Linearity of constant-capacitance DLTS

In constant-capacitance deep-level transient spectroscopy (DLTS), a pulse fills traps in a diode. A feedback loop then adjusts the reverse voltage so that the capacitance keeps a set value while the traps empty. The comments below derive this voltage transient and show that it is a single exponential, with no expansion in the ratio of trap density to doping.

On signs and symbols

A planar Schottky contact of area A lies at x = 0, and an n-type semiconductor of permittivity ε occupies x > 0. The elementary charge is q > 0, the reverse voltage V is counted positive, and Vbi is the built-in voltage. The band bending u(x) is the height of the conduction-band edge Ec above its bulk value, divided by q. It is therefore minus the electrostatic potential measured from the bulk. The letter e denotes an emission rate, and ∫[a,b] denotes an integral from a to b.

On what is assumed

P1. The problem is one-dimensional, and ε, Vbi and the temperature T are constant. Shallow donors of uniform density Nd are fully ionised. The whole voltage drops across the depletion layer, so u(0) = Vbi + V.

P2. The depletion layer has a sharp edge at x = W and contains no free charge. Beyond the edge the semiconductor is neutral and free of field, and it is thicker than any depletion width that occurs.

P3. The traps have uniform density Nt and two states, empty (neutral) and filled (charge −zq). A one-electron trap has z = 1. In the bulk the traps are filled, and the free-electron density there, n₀ = Nd − zNt, is positive.

P4. The trap level Et is the Fermi-level position at which the two states are equally probable. In the bulk it lies below the Fermi level EF by E₀ = EF − Et > 0, and it rises with the bands by qu. Where qu < E₀, traps are kept filled by instantaneous capture. Where qu > E₀, they capture nothing and empty at a rate e that is independent of depth, field and time. They exchange no holes with the valence band.

P5. The capacitance is measured with a small alternating signal, which the free electrons follow and the trap occupancies do not.

P6. The filling pulse holds the depletion width at Wp < W until a steady state is reached. At t = 0 the width is switched to W, with no change of occupancy during the switch, and the loop holds the capacitance constant from then on.

On why the voltage is a first moment of the charge

With ρ the charge density, Poisson's equation reads u″ = ρ/ε, and P2 gives u(W) = u′(W) = 0. One integration inward from the edge yields

u′(x) = −(1/ε) ∫[x,W] ρ(s) ds.

In the second integration, exchange the order of the two integrals. The charge at depth s contributes to the field over the whole interval from x to s, of length s − x, so

u(x) = (1/ε) ∫[x,W] (s − x) ρ(s) ds.   (1)

At the contact this becomes

Vbi + V = (1/ε) ∫[0,W] s ρ(s) ds.   (2)

Two consequences are needed below. By (2), the voltage is a linear functional of ρ as long as W is fixed. By (1), the band bending at a given depth is fixed by the charge between that depth and the edge, whatever charge lies nearer the contact.

On why constant capacitance means constant width

By P5 the test signal leaves the trapped charge unchanged and displaces the edge by dW. The slice it uncovers has charge density qn₀, so the charge in the layer changes by dQ = qn₀A dW. By (2) the voltage changes by dV = qn₀W dW/ε. The density n₀ cancels in the ratio:

C = dQ/dV = εA/W.   (3)

The charge inside the layer does not appear in (3). Holding C fixed therefore holds W fixed at every stage of the emission.

On why the emitting region stays in place

A fixed W does not yet show that the boundary between emitting and filled traps is fixed. For any occupancy, ρ ≥ qn₀ > 0 throughout the layer. Hence u decreases strictly from the contact to the edge, and qu = E₀ holds at no more than one depth. Between that depth and the edge, the traps are filled by P4, so ρ = qn₀ and (1) gives

u(x) = qn₀(W − x)²/(2ε).

Setting qu = E₀ places the boundary at a distance λ from the edge, where

λ = √[2εE₀/(q²n₀)].   (4)

Emission changes the charge on the contact side of this boundary. By (1), that charge has no effect on u between the boundary and the edge. The boundary therefore stays at W − λ, however much charge is released.

The same argument applies during the pulse, with Wp in place of W. Take Wp > λ. At the end of the pulse the traps are empty for x < Wp − λ and filled beyond. The traps that empty after the switch are thus those between

x₁ = Wp − λ and x₂ = W − λ.   (5)

On the transient itself

Let f(t) be the filled fraction in the window x₁ < x < x₂. By P4 it obeys df/dt = −e f, and by P6 it starts from f(0) = 1. Since e is the same at every depth,

f(t) = exp(−et)   (6)

throughout the window. The depletion layer consists of three zones with fixed boundaries:

ρ = qNd for 0 < x < x₁,
ρ = q(Nd − zNt f) for x₁ < x < x₂,
ρ = qn₀ for x₂ < x < W.

A zone of constant density between depths a and b contributes ρ(b² − a²)/(2ε) to (2). Adding the three contributions,

Vbi + V(t) = [q/(2ε)] [Nd x₁² + (Nd − zNt f)(x₂² − x₁²) + n₀(W² − x₂²)].

The terms in Nd combine to Nd x₂², and Nd − n₀ = zNt, so

Vbi + V(t) = [q/(2ε)] [n₀W² + zNt x₂² − zNt f(t)(x₂² − x₁²)].   (7)

All the time dependence is in f. Inserting (6) gives the result:

V(t) = V∞ − ΔV exp(−et), with ΔV = zqNt (x₂² − x₁²)/(2ε).   (8)

The final voltage is given by

Vbi + V∞ = [q/(2ε)] (n₀W² + zNt x₂²).   (9)

For one-electron traps the transient has the magnitude qNt (x₂² − x₁²) exp(−et)/(2ε). No term was dropped between (2) and (8). Under P1–P6, and provided Wp > λ, the result holds for every trap density with zNt < Nd, including densities comparable with the doping.

On the sign

Since x₂ > x₁, the amplitude ΔV is positive and the reverse voltage rises with time. Each departing electron leaves more positive charge in the layer, and by (2) more voltage is needed to support that charge at the same width.

On extracting the rate and the density

Take three readings Va, Vb and Vc at times t, t + τ and t + 2τ. By (8), the difference Vc − Vb is Vb − Va multiplied by exp(−eτ). Therefore

e = (1/τ) ln[(Vb − Va)/(Vc − Vb)],   (10)

whatever the values of t, τ, V∞ and Nt.

The amplitude is proportional to Nt for a given window. At fixed Nd, however, λ depends on Nt through n₀ and E₀, so n₀ is needed to locate the window. It follows from the initial voltage step. At the end of the pulse, whose reverse voltage is Vp, equation (2) gives

Vbi + Vp = [q/(2ε)] (n₀Wp² + zNt x₁²).

Subtracting this from (7) at f = 1 removes both Vbi and the trap term:

V(0) − Vp = qn₀(W² − Wp²)/(2ε).   (11)

The two widths follow from (3), n₀ from (11), and λ from (4) when E₀ is known. By (5), x₂² − x₁² = (W − Wp)(W + Wp − 2λ), so (8) inverts to

zNt = 2εΔV/[q(W − Wp)(W + Wp − 2λ)].   (12)

The amplitude thus determines the product zNt, the density of electrons released.

On what changes at constant voltage

Prepare the same initial state, but hold the voltage at V∞ and let the width w(t) vary. Suppose that w decreases with time. The boundary w − λ then moves toward the contact, and the traps it passes refill by P4. Those still between x₁ and w − λ have been emitting since t = 0 and obey (6). Writing (7) with w in place of W and w − λ in place of x₂, and equating it to (9), gives

n₀w² + zNt [(1 − f)(w − λ)² + f x₁²] = n₀W² + zNt x₂².   (13)

For w − λ > x₁, the left side increases with w and also increases as f falls. So w decreases toward W, as supposed. The capacitance is εA/w, with final value C∞ = εA/W, and it is a nonlinear function of f.

In the limit λ → 0, x₁ → 0, equation (13) reduces to (Nd − zNt f)w² = Nd W². With r = zNt/Nd this gives

1 − C/C∞ = 1 − √(1 − rf) = (r/2) exp(−et) + (r²/8) exp(−2et) + …   (14)

At t = 0 the second term is r/4 times the first. These higher exponentials arise from the motion of the edge, which the constant-capacitance loop prevents.

On the meaning of z = 2

Let a centre in the same window lose two electrons in succession, the first at rate e and the second at rate e′ > e, without recapture. The fractions p₂ and p₁ holding two electrons and one electron obey

dp₂/dt = −e p₂ and dp₁/dt = e p₂ − e′p₁,

with p₂(0) = 1 and p₁(0) = 0. The solutions are

p₂ = exp(−et) and p₁ = [e/(e′ − e)] [exp(−et) − exp(−e′t)].

Because (2) is linear in the charge, the mean number of electrons m = 2p₂ + p₁ takes the place of zf in the window. Its relative departure from the two-state form is

m/[2 exp(−et)] − 1 = {e/[2(e′ − e)]} {1 − exp[−(e′ − e)t]}.   (15)

This lies between 0 and e/[2(e′ − e)] at all times. The two-state trap with z = 2 is therefore the limit e′/e → ∞, and its rate is that of the slower, first step.

A numerical illustration: carbon vacancies in lightly doped 4H-SiC

Consider a model 4H-SiC layer at T = 300 K, with the carbon vacancy represented by a two-state trap. The following are assumed parameters, and the results belong to this model:

relative permittivity 10;
donor density Nd = 2 × 10¹⁴ cm⁻³;
vacancy density Nt = 5 × 10¹³ cm⁻³, with z = 2;
level depth Ec − Et = 0.6 eV;
emission rate e = 100 s⁻¹;
effective density of conduction-band states Nc = 2 × 10¹⁹ cm⁻³;
built-in voltage Vbi = 1.2 V.

The level lies in the upper half of the band gap of 3.26 eV (compiled value, Deguchi 2016). The contact area is A = 1 mm², and the chosen widths are Wp = 4 μm and W = 10 μm. By (3) the loop holds C = 8.85 pF.

The filled vacancies bind a fraction r = 0.50 of the donor electrons, leaving n₀ = 1.0 × 10¹⁴ cm⁻³. With Boltzmann statistics and k the Boltzmann constant, Ec − EF = kT ln(Nc/n₀) = 0.316 eV, so E₀ = 0.284 eV. Equations (4) and (5) give λ = 1.77 μm, x₁ = 2.23 μm and x₂ = 8.23 μm.

The pulse voltage is Vp = 0.70 V. By (8) and (9), the reverse voltage then rises from 8.30 V to V∞ = 13.97 V, with amplitude ΔV = 5.67 V.

The table gives this transient at intervals τ = 1/e. Its last column is the normalised capacitance transient of the same diode at constant voltage, Y = [C∞ − C(t)]/[C∞ − C(0)], obtained by solving (13).

t (ms)    V (V)    (V∞ − V)/ΔV    Y
0    8.30    1    1
10    11.88    0.368    0.315
20    13.20    0.135    0.111
30    13.69    0.050    0.040

Applied to the first three values of Y, the three-reading formula (10) gives an apparent rate of 121 s⁻¹, which is 21 % above the true rate. Applied to the first three voltages at constant capacitance, it returns 100 s⁻¹, the emission rate of the model.

The rates that (10) returns at constant capacitance and at constant voltage are compared in the plot as functions of Nt, for readings at 0, τ and 2τ, with Nd = 2 × 10¹⁴ cm⁻³, Wp = 4 μm, W = 10 μm and the other assumed parameters held fixed. At constant capacitance the result is the true rate, 100 s⁻¹, at every density. At constant voltage it approaches this value only for zNt ≪ Nd, and the overestimate grows as the vacancies bind a larger fraction of the donor electrons.

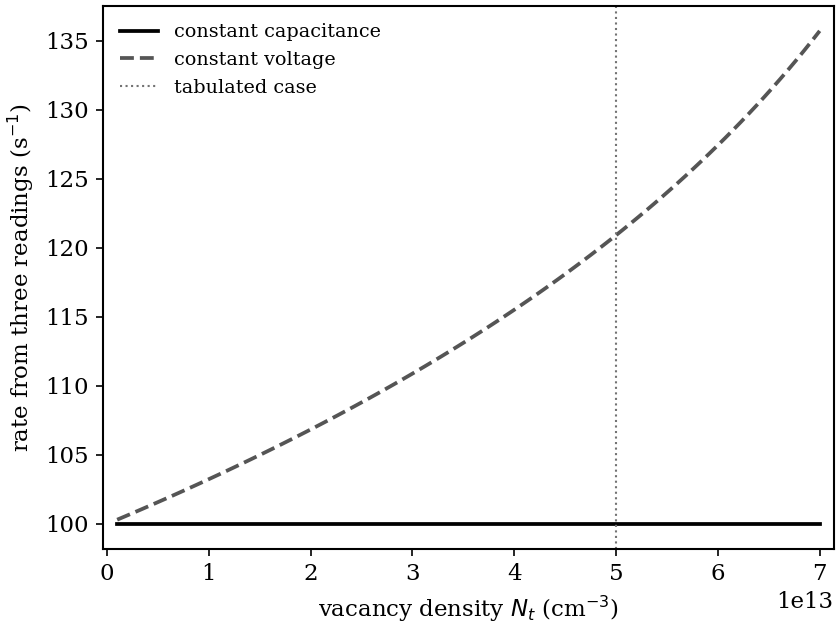

